\section*{The integral over three $D$ functions and the line strengths of a symmetric top}

\subsection*{Conventions}

Rotations are active and are labelled by Euler angles $\Omega=(\alpha,\beta,\gamma)$. Angular momenta are in units of $\hbar$, and the states $|jm\rangle$ have Condon--Shortley phases. The rotation matrices are
\begin{equation}
D^j_{mk}(\Omega)=\langle jm|e^{-i\alpha J_z}e^{-i\beta J_y}e^{-i\gamma J_z}|jk\rangle .
\end{equation}
They are unitary and obey $D^{j*}_{mk}=(-1)^{m-k}D^j_{-m,-k}$. Integrals run over $0\le\alpha,\gamma<2\pi$ and $0\le\beta\le\pi$ with $d\Omega=\sin\beta\,d\alpha\,d\beta\,d\gamma$, so the total volume is $8\pi^2$.

The $3j$ symbol is defined by the real Clebsch--Gordan coefficient,
\begin{equation}\label{def}
\begin{pmatrix}j_1&j_2&j_3\\m_1&m_2&m_3\end{pmatrix}=\frac{(-1)^{j_1-j_2-m_3}}{\sqrt{2j_3+1}}\langle j_1m_1,j_2m_2|j_3,-m_3\rangle .
\end{equation}
Put $n=j_1+j_2+j_3$ and $n_i=n-2j_i$. The symbol is zero unless $m_1+m_2+m_3=0$ and the $n_i$ are non-negative integers (the triangle condition). When both conditions hold, Racah's formula gives it as
\begin{equation}\label{racah}
(-1)^{j_1-j_2-m_3}\Big[\frac{n_1!\,n_2!\,n_3!}{(n+1)!}\prod_i(j_i+m_i)!\,(j_i-m_i)!\Big]^{1/2}\sum_t\frac{(-1)^t}{Z_t},
\end{equation}
where
\begin{equation*}
Z_t=t!\,(n_3-t)!\,(j_1-m_1-t)!\,(j_2+m_2-t)!\,(j_3-j_2+m_1+t)!\,(j_3-j_1-m_2+t)!
\end{equation*}
and $t$ runs over the integers for which no factorial has a negative argument.

\subsection*{Statement}

\textbf{The integral.} If $j_1+j_2+j_3$ is an integer, then
\begin{equation}\label{main}
\int D^{j_1}_{m_1k_1}D^{j_2}_{m_2k_2}D^{j_3}_{m_3k_3}\,d\Omega=8\pi^2\begin{pmatrix}j_1&j_2&j_3\\m_1&m_2&m_3\end{pmatrix}\begin{pmatrix}j_1&j_2&j_3\\k_1&k_2&k_3\end{pmatrix}.
\end{equation}
Two of the three $j_i$ may be half-odd integers.

\textbf{Line strengths.} Let $\Omega$ carry the space-fixed axes into the axes of a rigid symmetric top, whose own $z$ axis is its symmetry axis. The states $|JKM\rangle$ have the wave functions $\sqrt{(2J+1)/8\pi^2}\,D^{J*}_{MK}$. Here $J$ is an integer, $M$ is the projection on the space-fixed $z$ axis, and $K$ is the signed projection on the symmetry axis. Let $\mu_p$ and $\tilde\mu_q$ be the space-fixed and molecule-fixed spherical components of the dipole moment. Define the line strength $S$ by
\begin{equation}\label{sdef}
\sum_{M',p,M}|\langle J'K'M'|\mu_p|JKM\rangle|^2=|\tilde\mu_q|^2S,\qquad q=K'-K.
\end{equation}
Then
\begin{equation}\label{strength}
S=(2J'+1)(2J+1)\begin{pmatrix}J'&1&J\\-K'&q&K\end{pmatrix}^2 .
\end{equation}
For a parallel transition ($q=0$) the R, Q and P lines, with $J'=J+1$, $J$ and $J-1$, have
\begin{equation}\label{hl}
S_R=\frac{(J+1)^2-K^2}{J+1},\qquad S_Q=\frac{(2J+1)K^2}{J(J+1)},\qquad S_P=\frac{J^2-K^2}{J},
\end{equation}
the last two for $J\ge1$.

\subsection*{First derivation: projection on the invariant state}

\textbf{The average as an operator.} The integrand of \eqref{main} is a matrix element of the unitary operator $G(\Omega)=D^{j_1}\otimes D^{j_2}\otimes D^{j_3}$, which rotates three angular momenta together. A rotation by $2\pi$ multiplies $D^j$ by $(-1)^{2j}$, and hence multiplies $G$ by $(-1)^{2n}=1$. Thus $G$ is a single-valued representation of the rotation group, with $G(\Omega_0)G(\Omega)=G(\Omega_0\Omega)$. Define
\begin{equation}
P=\frac1{8\pi^2}\int G(\Omega)\,d\Omega .
\end{equation}
The required integral is $8\pi^2\langle m_1m_2m_3|P|k_1k_2k_3\rangle$.

\textbf{Invariance of the measure.} The angles $\beta$ and $\alpha$ are the polar angles of the rotated $z$ axis, and $\gamma$ measures the turn about that axis. A further fixed rotation $\Omega_0$ preserves the solid angle $\sin\beta\,d\beta\,d\alpha$ and shifts $\gamma$ by an amount independent of $\gamma$. The substitution $\Omega\to\Omega_0\Omega$ therefore leaves $d\Omega$ unchanged, and
\begin{equation}\label{inv}
G(\Omega_0)P=P\qquad\text{for every }\Omega_0 .
\end{equation}

\textbf{$P$ is a projector.} Call a vector invariant if every $G(\Omega)$ leaves it unchanged. By \eqref{inv}, $P|\psi\rangle$ is invariant for any $|\psi\rangle$. If $|\phi\rangle$ is invariant, the definition of $P$ gives $P|\phi\rangle=|\phi\rangle$. Unitarity gives $\langle\phi|G=\langle\phi|$, so that $\langle\phi|P|\psi\rangle=\langle\phi|\psi\rangle$ as well. Now let $|\psi\rangle$ be orthogonal to all invariant vectors. Then $P|\psi\rangle$ is both invariant and orthogonal to all invariant vectors, so it is zero. Hence $P$ is the orthogonal projector on the invariant vectors, which are the states of total angular momentum zero.

\textbf{The invariant state.} By the Clebsch--Gordan series, coupling $j_1$ and $j_2$ gives each $j$ from $|j_1-j_2|$ to $j_1+j_2$ once. Coupling this $j$ with $j_3$ gives one state of total angular momentum zero if $j=j_3$, and none otherwise. If the triangle condition fails, then $P=0$ and both sides of \eqref{main} vanish. If it holds, there is a single normalised invariant state $|0\rangle$, and $P=|0\rangle\langle0|$.

The coefficient for the second coupling is $\langle j_3,-m_3,j_3m_3|00\rangle=(-1)^{j_3+m_3}/\sqrt{2j_3+1}$. Multiplying it by the coefficient for the first coupling and using \eqref{def} gives
\begin{equation}\label{singlet}
\langle m_1m_2m_3|0\rangle=(-1)^{j_1-j_2+j_3}\begin{pmatrix}j_1&j_2&j_3\\m_1&m_2&m_3\end{pmatrix}.
\end{equation}
The exponent is an integer that does not depend on the projections. The sign therefore cancels in the product $\langle m_1m_2m_3|0\rangle\langle0|k_1k_2k_3\rangle$, and multiplication by $8\pi^2$ gives \eqref{main}.

\subsection*{Second derivation: integration of a generating function}

\textbf{The generating function.} For a pair of variables $x=(u,v)^T$ define
\begin{equation}
f_{jm}(x)=\frac{u^{j+m}v^{j-m}}{\sqrt{(j+m)!\,(j-m)!}} .
\end{equation}
The operators $J_+=u\partial_v$, $J_-=v\partial_u$ and $J_z=\frac12(u\partial_u-v\partial_v)$ give $J_zf_{jm}=mf_{jm}$ and $J_\pm f_{jm}=\sqrt{(j\mp m)(j\pm m+1)}\,f_{j,m\pm1}$. These monomials thus represent the states $|jm\rangle$ with the stated phases. Since the operators are of first order, their exponentials act by substitution of the variables. The variables $u,v$ are themselves the states with $j=\frac12$, so the substitution is $x\to U^Tx$, where
\begin{equation}
U=D^{1/2}=\begin{pmatrix}a&-b^*\\b&a^*\end{pmatrix},\quad a=e^{-i(\alpha+\gamma)/2}\cos\frac\beta2,\quad b=e^{i(\alpha-\gamma)/2}\sin\frac\beta2 .
\end{equation}
It follows that $f_{jk}(U^Tx)=\sum_mf_{jm}(x)D^j_{mk}$. For a second pair $y$, the binomial theorem gives $(x^Ty)^{2j}/(2j)!=\sum_kf_{jk}(x)f_{jk}(y)$. Replacing $x$ by $U^Tx$ yields
\begin{equation}\label{gen}
\frac{(x^TUy)^{2j}}{(2j)!}=\sum_{m,k}f_{jm}(x)\,D^j_{mk}\,f_{jk}(y).
\end{equation}

Take three pairs $x_i$ and three pairs $y_i$, form the $2\times2$ matrix $N=\sum_ix_iy_i^T$, and put
\begin{equation}
L=\sum_ix_i^TUy_i=aN_{11}-b^*N_{12}+bN_{21}+a^*N_{22}.
\end{equation}
By the multinomial theorem, the part of $L^{2n}/(2n)!$ of degree $2j_i$ in each $x_i$ is the product of three factors \eqref{gen}. The integrand of \eqref{main} is therefore the coefficient of $\prod_if_{j_im_i}(x_i)f_{j_ik_i}(y_i)$ in $L^{2n}/(2n)!$.

\textbf{The angular integrals.} Expand instead in the four entries of $N$:
\begin{equation}
\frac{L^{2n}}{(2n)!}=\sum_{\kappa+\kappa'+\lambda+\lambda'=2n}\frac{(aN_{11})^\kappa(a^*N_{22})^{\kappa'}(bN_{21})^\lambda(-b^*N_{12})^{\lambda'}}{\kappa!\,\kappa'!\,\lambda!\,\lambda'!}.
\end{equation}
A term depends on $\alpha$ and $\gamma$ through $e^{-i\nu_-\alpha-i\nu_+\gamma}$, with $2\nu_\pm=(\kappa-\kappa')\pm(\lambda-\lambda')$. Because $2n$ is even, both $\nu_\pm$ are integers. The integrals over $\alpha$ and $\gamma$ then give $4\pi^2$ if $\kappa=\kappa'$ and $\lambda=\lambda'$, and zero otherwise. In the surviving terms $\kappa+\lambda=n$, and the substitution $z=\sin^2(\beta/2)$ leads to Euler's beta integral,
\begin{equation}
\int_0^\pi\cos^{2\kappa}\frac\beta2\,\sin^{2\lambda}\frac\beta2\,\sin\beta\,d\beta=2\int_0^1(1-z)^\kappa z^\lambda dz=\frac{2\,\kappa!\,\lambda!}{(n+1)!}.
\end{equation}
The remaining sum is a binomial expansion:
\begin{equation}\label{moment}
\frac1{8\pi^2}\int\frac{L^{2n}}{(2n)!}\,d\Omega=\sum_{\kappa+\lambda=n}\frac{(N_{11}N_{22})^\kappa(-N_{12}N_{21})^\lambda}{\kappa!\,\lambda!\,(n+1)!}=\frac{(\det N)^n}{n!\,(n+1)!}.
\end{equation}

\textbf{Factorisation.} Write $[12]_x=u_1v_2-v_1u_2$, and likewise for the other indices and for $y$. The Cauchy--Binet formula gives
\begin{equation}
\det N=[23]_x[23]_y+[31]_x[31]_y+[12]_x[12]_y .
\end{equation}
In the $n$th power of this sum, let the three terms occur with exponents $e_1,e_2,e_3$. The degree in $x_1$ is $e_2+e_3=n-e_1$, and similarly for $x_2$ and $x_3$. Degree $2j_i$ in each $x_i$ therefore requires $e_i=n-2j_i=n_i$. If some $n_i$ is negative, there is no such term and the integral vanishes. Otherwise there is one such term, and its contribution to \eqref{moment} is $W(x)W(y)$, with
\begin{equation}
W(x)=\frac{[23]_x^{n_1}[31]_x^{n_2}[12]_x^{n_3}}{\sqrt{n_1!\,n_2!\,n_3!\,(n+1)!}} .
\end{equation}

\textbf{The coefficients.} Expand the three brackets, taking the negative term $r$ times from $[23]$, $s$ times from $[31]$ and $t$ times from $[12]$. Each bracket is of first degree in the $u_i$ and in the $v_i$, so every monomial has $m_1+m_2+m_3=0$. The power of $v_1$ is $t+n_2-s$ and must equal $j_1-m_1$. The power of $u_2$ is $t+n_1-r$ and must equal $j_2+m_2$. Hence
\begin{equation}
s=j_3-j_2+m_1+t,\qquad r=j_3-j_1-m_2+t .
\end{equation}
The product of the three binomial coefficients is then $n_1!\,n_2!\,n_3!/Z_t$. The sign is $(-1)^{r+s+t}=(-1)^{j_1-j_2-m_3+t}$, since the two exponents differ by the even number $2r$. Passing from plain monomials to $\prod_if_{j_im_i}$ supplies the factor $[\prod_i(j_i+m_i)!\,(j_i-m_i)!]^{1/2}$. The coefficient of $\prod_if_{j_im_i}(x_i)$ in $W(x)$ is thus the expression \eqref{racah}. The same holds for $W(y)$ with $k_i$ in place of $m_i$, and comparison of coefficients in \eqref{moment} gives \eqref{main}.

\subsection*{From the integral to the line strengths}

A spherical tensor of integer rank $l$ has space-fixed components $T_p=\sum_qD^{l*}_{pq}\tilde T_q$. Let the molecule-fixed components $\tilde T_q$ be independent of the rotational state. A matrix element of $T_p$ then contains the integral of $D^{J'}_{M'K'}D^{l*}_{pq}D^{J*}_{MK}$. Write the first factor as $(-1)^{M'-K'}D^{J'*}_{-M',-K'}$. The integral becomes this sign times the complex conjugate of \eqref{main}, which is real. The result has the Wigner--Eckart form
\begin{equation}\label{we}
\langle J'K'M'|T_p|JKM\rangle=(-1)^{J'-M'}\begin{pmatrix}J'&l&J\\-M'&p&M\end{pmatrix}\langle J'K'\|T\|JK\rangle ,
\end{equation}
with $q=K'-K$ and
\begin{equation}\label{red}
\langle J'K'\|T\|JK\rangle=(-1)^{J'-K'}\sqrt{(2J'+1)(2J+1)}\begin{pmatrix}J'&l&J\\-K'&q&K\end{pmatrix}\tilde T_q .
\end{equation}
By \eqref{def} and the normalisation of the coupled states, the squares of an allowed $3j$ symbol, summed over all three projections, give one. The sum in \eqref{sdef} is therefore the squared modulus of \eqref{red} for $l=1$, which proves \eqref{strength}.

For $q=0$ and $J'=J+1$, the sum in \eqref{racah} has the single term $t=1$, equal to $-1/[(J+K)!\,(J-K)!]$. For $J'=J$ it has the terms $t=0,1$, which add to $-2K/[(J+K)!\,(J-K)!]$. Including the prefactors,
\begin{align}
\begin{pmatrix}J+1&1&J\\-K&0&K\end{pmatrix}&=(-1)^{J-K+1}\sqrt{\frac{(J+1)^2-K^2}{(J+1)(2J+1)(2J+3)}},\\
\begin{pmatrix}J&1&J\\-K&0&K\end{pmatrix}&=\frac{(-1)^{J-K}K}{\sqrt{J(J+1)(2J+1)}} .
\end{align}
Insertion in \eqref{strength} gives $S_R$ and $S_Q$. The strength is unchanged when the two states are exchanged, so $S_P$ is $S_R$ with $J$ replaced by $J-1$. This proves \eqref{hl}. The three strengths add to $2J+1$ for every $K$.

As $|K|$ grows, the Q line gains exactly the strength that the R and P lines lose: it is absent at $K=0$ and is the strongest of the three at $|K|=J$, where the P line vanishes. The figure shows the strengths \eqref{hl} of a parallel transition from $J=10$, together with their constant sum $2J+1=21$. The curves are drawn continuously, although only integer $K$ occur.

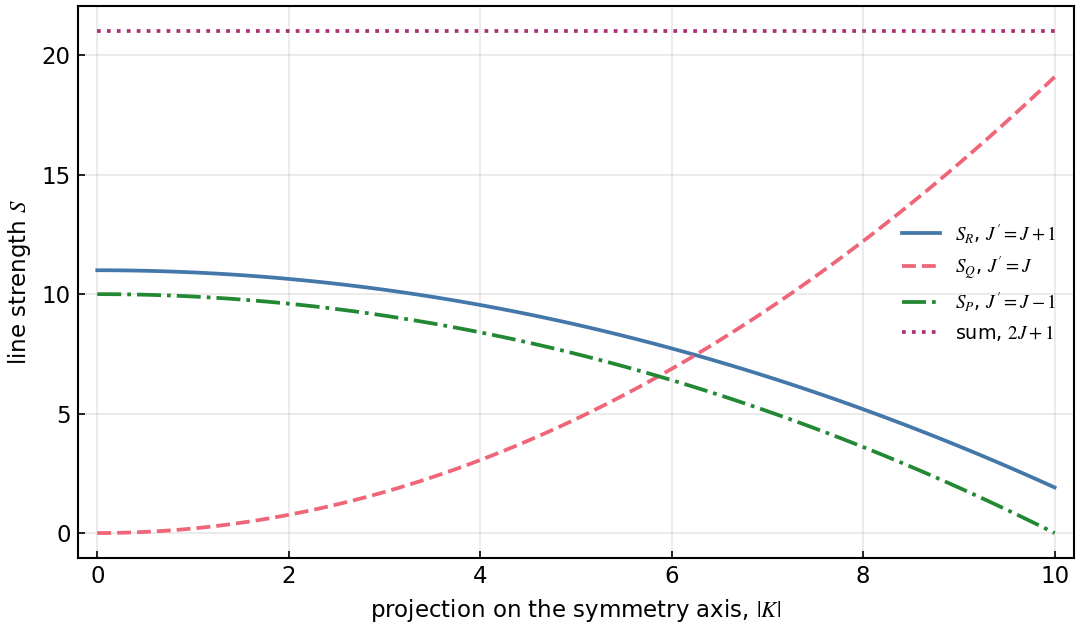

\subsection*{What each route assumes}

The first route uses the group law, unitarity, the invariance of $d\Omega$, and the Clebsch--Gordan series with each $j$ occurring once. It needs neither an explicit form of the $D$ functions nor Racah's formula. The integral factorises because the projector $P$ has rank at most one.

The second route uses the polynomial form of the states, the explicit matrix $U$, the beta integral and algebraic expansions. It needs neither the invariance of the measure nor the Clebsch--Gordan series. The triangle condition and the factorisation follow from counting degrees, and Racah's formula enters at the end to identify the coefficients as $3j$ symbols.

Both routes require integer $n$. In the first it makes $G$ single-valued, and in the second it makes $\nu_\pm$ integers. The condition cannot be dropped: for $j_1=m_1=k_1=\frac12$ and $j_2=j_3=0$, the left side of \eqref{main} is $\int a\,d\Omega=(-4i)^2\cdot\frac43=-\frac{64}3$, whereas the right side is zero.

On either route, \eqref{strength} further assumes rigid-top states of definite signed $K$ and a molecule-fixed dipole independent of rotation. By its definition, $S$ contains no population factor and no nuclear-spin weight.

\subsection*{Application: quadrupole coupling of a nucleus on the axis}

Consider a model of a process-gas molecule of the NF$_3$ type: a rigid symmetric top with a dipole along a threefold axis and, on that axis, one nucleus of spin $I=1$ standing for $^{14}$N. Other nuclear spins are omitted. The rotational energy divided by $h$ is $BJ(J+1)$ plus a term in $K^2$.

The quadrupole interaction is $H_Q=\sum_p(-1)^pV_p\mathcal Q_{-p}$, the scalar product of two tensors of rank two. The nuclear tensor is normalised by $\langle II|\mathcal Q_0|II\rangle=eQ/2$, with $Q$ the quadrupole moment. The field gradient has $\tilde V_0=\Phi_{zz}/2$, where $\Phi_{zz}$ is the second derivative of the electrostatic potential along the axis at the nucleus. The coupling constant is $\chi=eQ\Phi_{zz}/h$. Threefold symmetry makes $\tilde V_{\pm1}$ and $\tilde V_{\pm2}$ vanish, so $H_Q$ conserves $K$ by \eqref{red}.

Couple $J$ and $I$, in that order, to $F$. The theorem for the scalar product of tensors acting on separate systems, with \eqref{red} for $V$ and the Wigner--Eckart theorem for $\mathcal Q$, gives the elements of $H_Q/h$ at fixed $K$, $F$ and $M_F$:
\begin{equation}\label{hq}
H_{J'J}=\frac\chi4(-1)^{J+J'+I+F-K}\sqrt{(2J'+1)(2J+1)}\,\frac{\begin{pmatrix}J'&2&J\\-K&0&K\end{pmatrix}}{\begin{pmatrix}I&2&I\\-I&0&I\end{pmatrix}}\begin{Bmatrix}F&I&J'\\2&J&I\end{Bmatrix}.
\end{equation}
For $J'=J\ge1$, put $\rho_J^2=(2J+3)!/(2J-2)!$ and $C=F(F+1)-I(I+1)-J(J+1)$. The three terms of \eqref{racah} give $6(-1)^{J-K}[K^2-J(J+1)/3]/\rho_J$ for the upper $3j$ symbol, and hence $2I(2I-1)/\rho_I$ for the lower one. The $6j$ symbol has the standard value $6(-1)^{J+I+F}[C(C+1)-4I(I+1)J(J+1)/3]/(\rho_J\rho_I)$. Therefore
\begin{equation}\label{first}
H_{JJ}=3\chi\left[\frac{K^2}{J(J+1)}-\frac{1}{3}\right]\frac{\frac34C(C+1)-I(I+1)J(J+1)}{2I(2I-1)(2J-1)(2J+3)} .
\end{equation}
This is the level shift in first order in $\chi/B$.

The dipole does not act on the nuclear spin. In the unmixed states, recoupling therefore assigns to the component $F\to F'$ the following fraction of the strength of the line:
\begin{equation}
w=\frac{(2F+1)(2F'+1)}{2I+1}\begin{Bmatrix}J'&F'&I\\F&J&1\end{Bmatrix}^2 .
\end{equation}
The fractions add to one by the orthogonality of the $6j$ symbols.

Take the assumed values $B=10$ GHz and $\chi=-7$ MHz; the frequencies that follow are those of the model. The line $J=1\to2$ lies at $4B=40$ GHz, with $S_R=2$ for $K=0$ and $S_R=\frac32$ for each of $K=\pm1$. The table gives the offsets of its components from $4B$, as differences of the shifts \eqref{first}.

\begin{center}
\begin{tabular}{cccc}
$F\to F'$ & $w$ & $K=0$ (MHz) & $|K|=1$ (MHz)\\ \hline
$0\to1$ & 0.1111 & $-1.750$ & $2.625$\\
$1\to1$ & 0.0833 & $3.500$ & $0$\\
$1\to2$ & 0.2500 & $0$ & $-1.750$\\
$2\to1$ & 0.0056 & $1.400$ & $1.050$\\
$2\to2$ & 0.0833 & $-2.100$ & $-0.700$\\
$2\to3$ & 0.4667 & $0.150$ & $0.425$
\end{tabular}
\end{center}

The elements off the diagonal mix different $J$. For $K=1$ and $F=2$ the block consists of $J=1,2,3$, and \eqref{hq} gives
\begin{equation}
H=\begin{pmatrix}-0.175&1.174&-2.100\\1.174&-0.875&-1.565\\-2.100&-1.565&1.050\end{pmatrix}\text{MHz}.
\end{equation}
Its eigenvalues are $-\chi/2$, $\chi/4$ and $\chi/4$. They are the values of $H_Q/h=\chi(3I_z^2-2)/4$, the same operator written in the molecular frame, for the spin projections $I_z=0,\pm1$ on the symmetry axis.

When the rotational energies are added, the level $J=1$ of this block acquires the second-order shift $-H_{12}^2/(4B)-H_{13}^2/(10B)=-78.6$ Hz. Diagonalisation of the block with the rotational energies included places this level $78.6$ Hz below its first-order position.